# Threefold ambipolar enhancement of oxygen-vacancy diffusion in SrTiO₃

An oxygen vacancy that carries charge +2 cannot leave a region of an oxide by itself without leaving a net charge behind. In an undoped, oxygen-deficient crystal the compensating electrons have to move with it. When these electrons are much more mobile than the vacancies, a gradient in stoichiometry relaxes with the chemical diffusion coefficient

$$\tilde D = 3D_V ,$$

where $D_V$ is the diffusion coefficient of the vacancy in the absence of an electric field. The derivation below gives this result together with its form for finite electron mobility, and then applies it to a SrTiO₃ slab at 1100 K.

## 1. Premises and conventions

Let $v(x,t)$ be the number density of doubly charged vacancies $V_O^{2+}$ and $n(x,t)$ that of conduction electrons. The elementary charge is $e>0$, so the particle charges are $+2e$ and $-e$. Fluxes $J_V$ and $J_n$ count particles per area and time and are positive along $+x$. The field is $E=-\partial\phi/\partial x$, with $\phi$ the electrostatic potential. A prime denotes $\partial/\partial x$.

The premises are:

1. Transport is one-dimensional and the temperature $T$ is uniform.
2. Vacancies and electrons are dilute. Each has the chemical potential $\mu_i=\mu_i^0+kT\ln c_i$, with $c_i$ its density and $\mu_i^0$ uniform.
3. Each species moves in response to the gradient of its own electrochemical potential, and $D_V$ and $D_n$ are constants.
4. All vacancies are doubly charged. There are no dopants, no holes and no trapped electrons.
5. The crystal is locally neutral: $n=2v$.
6. No external circuit is connected. Oxygen enters or leaves at the surfaces as a neutral gas.

The composition is written SrTiO$_{3-\delta}$. With one formula unit in a cubic cell of edge $a$, the number of vacancies per cell is

$$\delta = v a^3 .$$

For a fixed cell edge, a gradient in $\delta$ is therefore a gradient in $v$, and both relax with the same coefficient.

## 2. The two flux equations

The electrochemical potential of a species with charge $z_i e$ is $\eta_i=\mu_i+z_i e\phi$. Premise 3 reads

$$J_i=-\frac{D_i c_i}{kT}\,\eta_i' .$$

The prefactor is fixed by the field-free case: there $\eta_i'=kT\,c_i'/c_i$, and the expression reduces to Fick's law $J_i=-D_i c_i'$. With the field included, $\eta_i'=kT\,c_i'/c_i-z_i eE$. It is convenient to define a reduced field with the dimension of an inverse length,

$$\mathcal{E}=\frac{eE}{kT}.$$

The two fluxes are then

$$J_V=-D_V v'+2D_V v\,\mathcal{E},\qquad J_n=-D_n n'-D_n n\,\mathcal{E}.$$

The first term of each is diffusion and the second is drift. The drift terms have opposite signs because the charges do.

## 3. Why the current vanishes everywhere

Vacancies and electrons are conserved inside the crystal, so

$$\frac{\partial v}{\partial t}=-J_V',\qquad \frac{\partial n}{\partial t}=-J_n'.$$

Twice the first equation minus the second gives

$$\frac{\partial}{\partial t}(2v-n)=-(2J_V-J_n)'.$$

The left side is zero by neutrality. Hence $2J_V-J_n$, which is the electric current density divided by $e$, does not depend on $x$.

Its value follows from the surface. Incorporation of oxygen is the reaction

$$\tfrac12\,\mathrm{O_2}+V_O^{2+}+2e^-\rightarrow \mathrm{O_O},$$

where $\mathrm{O_O}$ is an oxygen ion on its regular site. Each event consumes one vacancy and two electrons; the reverse reaction creates them in the same ratio. At the surface $J_n=2J_V$, and the current is zero there. Being independent of $x$, it is zero throughout:

$$J_n=2J_V .$$

This condition determines the internal field.

## 4. The internal field

Insert $n=2v$ and $n'=2v'$ into the electron flux:

$$J_n=-2D_n v'-2D_n v\,\mathcal{E}.$$

Setting this equal to $2J_V$ gives

$$-2D_V v'+4D_V v\,\mathcal{E}=-2D_n v'-2D_n v\,\mathcal{E}.$$

Collect the field terms on the left and the gradient terms on the right:

$$(4D_V+2D_n)\,v\,\mathcal{E}=2(D_V-D_n)\,v'.$$

Division by $2v(D_n+2D_V)$ yields

$$\mathcal{E}=-\beta\,\frac{v'}{v},\qquad \beta=\frac{D_n-D_V}{D_n+2D_V}.$$

For $D_n>D_V$ the coefficient $\beta$ is positive, and the field points from the vacancy-rich side to the vacancy-poor side. It pushes the positive vacancies down their gradient and pulls the negative electrons back.

Because $\beta$ is constant, the field integrates at once. From $E=-\phi'$ and $E=(kT/e)\mathcal{E}$,

$$\phi=\beta\,\frac{kT}{e}\ln v+\text{constant}.$$

For $D_n>D_V$ the vacancy-rich side is at the higher potential.

## 5. The vacancy flux and the factor of three

Substitute the field into the vacancy flux:

$$J_V=-D_V v'-2\beta D_V v'=-(1+2\beta)D_V v'.$$

Drift thus contributes $2\beta$ times the bare diffusive flux. The bracket is

$$1+2\beta=\frac{D_n+2D_V+2D_n-2D_V}{D_n+2D_V}=\frac{3D_n}{D_n+2D_V}.$$

The flux therefore has the form of Fick's law, $J_V=-\tilde D v'$, with

$$\tilde D=\frac{3D_V D_n}{D_n+2D_V}.$$

For $D_n/D_V\to\infty$ one has $\beta\to1$ and

$$\boxed{\tilde D\to 3D_V .}$$

One third of the flux is then diffusion and two thirds are drift in the internal field. The vacancy's own jump rate has not changed: $D_V$ is the same constant as before.

$D_n/D_V$ is varied on a logarithmic axis in the figure, which shows $\tilde D/D_V$ for $n=2v$. The curve passes through 1 at $D_n=D_V$, where the internal field vanishes, and levels off at 3 for fast electrons. For $D_n<D_V$ it lies below 1, because the slow electrons hold the vacancies back.

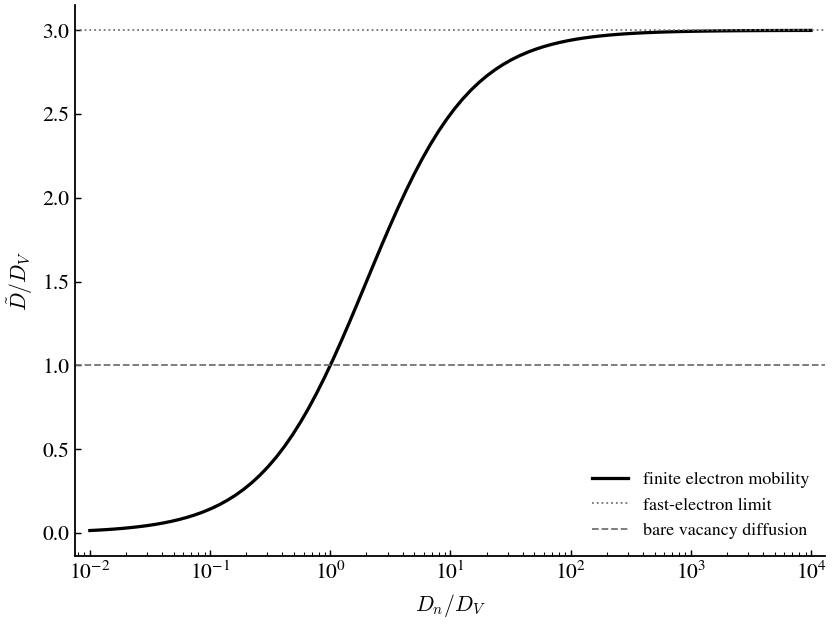

Since $\tilde D$ contains no density, conservation of vacancies gives a linear diffusion equation,

$$\frac{\partial v}{\partial t}=\tilde D\,v'' .$$

It holds for large changes of $\delta$ as well as small ones, as long as the premises hold.

## 6. The same result from the neutral combination

A second route eliminates the field before any equation is solved. Consider one vacancy together with two electrons. In the sum of their electrochemical potentials the electrostatic parts $+2e\phi$ and $-2e\phi$ cancel:

$$\eta_V+2\eta_n=\mu_V+2\mu_n .$$

The gradient of the right side, from premise 2, is

$$(\mu_V+2\mu_n)'=kT\left(\frac{v'}{v}+\frac{2n'}{n}\right).$$

The gradient of the left side follows from the flux laws, with $J_n=2J_V$:

$$(\eta_V+2\eta_n)'=-kT\,J_V\left(\frac{1}{D_V v}+\frac{4}{D_n n}\right).$$

Equating the two gives

$$J_V=-\frac{\dfrac{v'}{v}+\dfrac{2n'}{n}}{\dfrac{1}{D_V v}+\dfrac{4}{D_n n}} .$$

The numerator is the driving force. The denominator is a sum of two resistances in series, one for vacancies and one for electrons.

With $n=2v$ the numerator becomes $3v'/v$: one part comes from the vacancy and two parts come from its two electrons. The denominator becomes $(1/D_V+2/D_n)/v$. The quotient is

$$J_V=-\frac{3v'}{1/D_V+2/D_n}=-\frac{3D_VD_n}{D_n+2D_V}\,v',$$

in agreement with Section 5. When electrons are fast, their resistance drops out but their share of the driving force remains. That is the origin of the factor of three.

## 7. What a fixed acceptor background changes

The factor depends on the neutrality condition. Replace the absence of dopants in premise 4 by a uniform density $N_A$ of immobile, singly negative acceptors. Neutrality now reads

$$n=2v-N_A,\qquad n'=2v',$$

with $n>0$. The acceptors do not move, so the zero-current argument and the flux formula of Section 6 still apply. Inserting $n'=2v'$ gives

$$\tilde D=\frac{D_VD_n\,(n+4v)}{D_n n+4D_V v}.$$

If $D_n n\gg 4D_V v$, this becomes

$$\tilde D\simeq D_V\left(1+\frac{4v}{n}\right).$$

For $N_A=0$ the ratio $v/n$ is $1/2$ and the factor is 3. For $N_A>0$ the ratio exceeds $1/2$, so the factor exceeds 3 and varies with composition. At $N_A=v$, for example, $n=v$ and the factor is 5. A value of $D_V$ extracted from a relaxation time by dividing by 3 therefore presumes $n=2v$.

## 8. Relaxation of a slab

Let a slab occupy $0<x<L$ with uniform initial density $v_i$. At $t=0$ the oxygen pressure is changed, and surface exchange is assumed fast enough to hold both faces at the new equilibrium density $v_f$ from then on. The difference $u=v-v_f$ obeys the same diffusion equation and vanishes at both faces. Its modes are

$$\sin\frac{k\pi x}{L}\;e^{-k^2t/\tau},\qquad \tau=\frac{L^2}{\pi^2\tilde D},\qquad k=1,2,3,\dots$$

The sine coefficients of the constant initial value $v_i-v_f$ are

$$\frac{2(v_i-v_f)}{L}\int_0^L\sin\frac{k\pi x}{L}\,dx=\frac{4(v_i-v_f)}{k\pi}\quad(k\text{ odd}),$$

and zero for even $k$. The mean of each odd sine over the slab is $2/(k\pi)$. The fraction of the stoichiometry change that still remains at time $t$ is therefore

$$f(t)=\frac{8}{\pi^2}\sum_{k\ \mathrm{odd}}\frac{e^{-k^2t/\tau}}{k^2}.$$

Once the first term dominates, the time at which a fraction $f$ remains is

$$t_f=\tau\ln\frac{8}{\pi^2 f}.$$

## 9. Numerical illustration: undoped SrTiO₃ at 1100 K

**Inputs.** A slab of thickness 0.5 mm is oxidised from $\delta_i=$ 2 × 10⁻⁴ to $\delta_f=$ 10⁻⁴. The cell edge is held at the room-temperature value $a=$ 3.905 Å (compiled value, Yubo Zhang 2017). The transport parameters are assumed: $D_V=$ 10⁻⁵ cm²/s and an electron mobility $\mu_e=$ 0.5 cm²/(V s). The times below are therefore those of the model.

**Densities.** From $v=\delta/a^3$, the final vacancy density is 1.68 × 10¹⁸ cm⁻³, and the final electron density is twice that, 3.36 × 10¹⁸ cm⁻³.

**Electron diffusion.** For dilute electrons the drift term in Section 2 gives $\mu_e=eD_n/(kT)$. Hence $D_n=\mu_e kT/e=$ 0.0474 cm²/s, which is more than a thousand times $D_V$.

**Chemical diffusion.** The formula for finite mobility gives

- $\tilde D/D_V=$ 2.9987,
- $\tilde D=$ 3.00 × 10⁻⁵ cm²/s.

**Internal potential.** While the centre still has its initial composition, it lies above the faces by

$$\Delta\phi=\beta\,\frac{kT}{e}\ln\frac{\delta_i}{\delta_f},$$

which is 65.7 mV. This voltage drives the drift part of the vacancy flux.

**Relaxation time.** The slowest mode has $\tau=$ 8.45 s. The time at which 10 % of the change remains is

$$t_f=\frac{L^2}{\pi^2\tilde D}\ln\frac{8}{\pi^2f},$$

which is **17.7 s**. Using $D_V$ in place of $\tilde D$ would give 53.0 s, too long by the factor $\tilde D/D_V$.

### Checking the premises in this example

**Dilute electrons.** For an assumed density-of-states mass of 3 electron masses, the effective density of states is

$$N_c=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}.$$

The largest electron density in the slab is $2\delta_i/a^3$, and its ratio to $N_c$ is 0.00734. In Boltzmann statistics this ratio is the occupation of a state at the band edge. It is below one hundredth, which is consistent with premise 2.

**Neutrality.** Poisson's equation tells how much space charge the field of Section 4 requires. With permittivity $\varepsilon$, the charge density is $\varepsilon E'$. Relative to the vacancy charge density $2ev$ its magnitude is

$$\frac{\varepsilon|E'|}{2ev}=\beta\,\frac{\varepsilon kT}{2e^2v}\,\bigl|(\ln v)''\bigr| .$$

For the first mode write $v=v_f[1+r\sin(\pi x/L)]$ with $r>0$. From $(\ln v)''=v''/v-(v'/v)^2$ and $v\ge v_f$,

$$\bigl|(\ln v)''\bigr|\le\left(\frac{\pi}{L}\right)^2(r+r^2).$$

Since $0<\beta<1$, the relative space charge is at most

$$\frac{\varepsilon kT}{2e^2v_f}\left(\frac{\pi}{L}\right)^2(r+r^2).$$

At $t_f$ the mean of the first mode is $2rv_f/\pi=f(v_i-v_f)$, so $r=\tfrac{\pi}{2}f(\delta_i/\delta_f-1)=$ 0.157. With an assumed relative permittivity of 100, the bound is 1.12 × 10⁻⁹. The first mode at this time thus needs a charge imbalance of less than one part in a million, and setting $n=2v$ is self-consistent.

## 10. Exercise

Suppose that every vacancy carries charge $+e$ instead of $+2e$, with $n=v$ and the other premises unchanged. Find $\tilde D$.

**Solution.** Zero current now requires $J_n=J_V$, and the neutral combination is one vacancy with one electron. Its driving force is $v'/v+n'/n=2v'/v$, and its resistance is $(1/D_V+1/D_n)/v$. Therefore

$$\tilde D=\frac{2D_VD_n}{D_V+D_n},$$

which tends to $2D_V$ for fast electrons. The factor counts the particles in the neutral combination: two here, and three for $V_O^{2+}$ with its two electrons.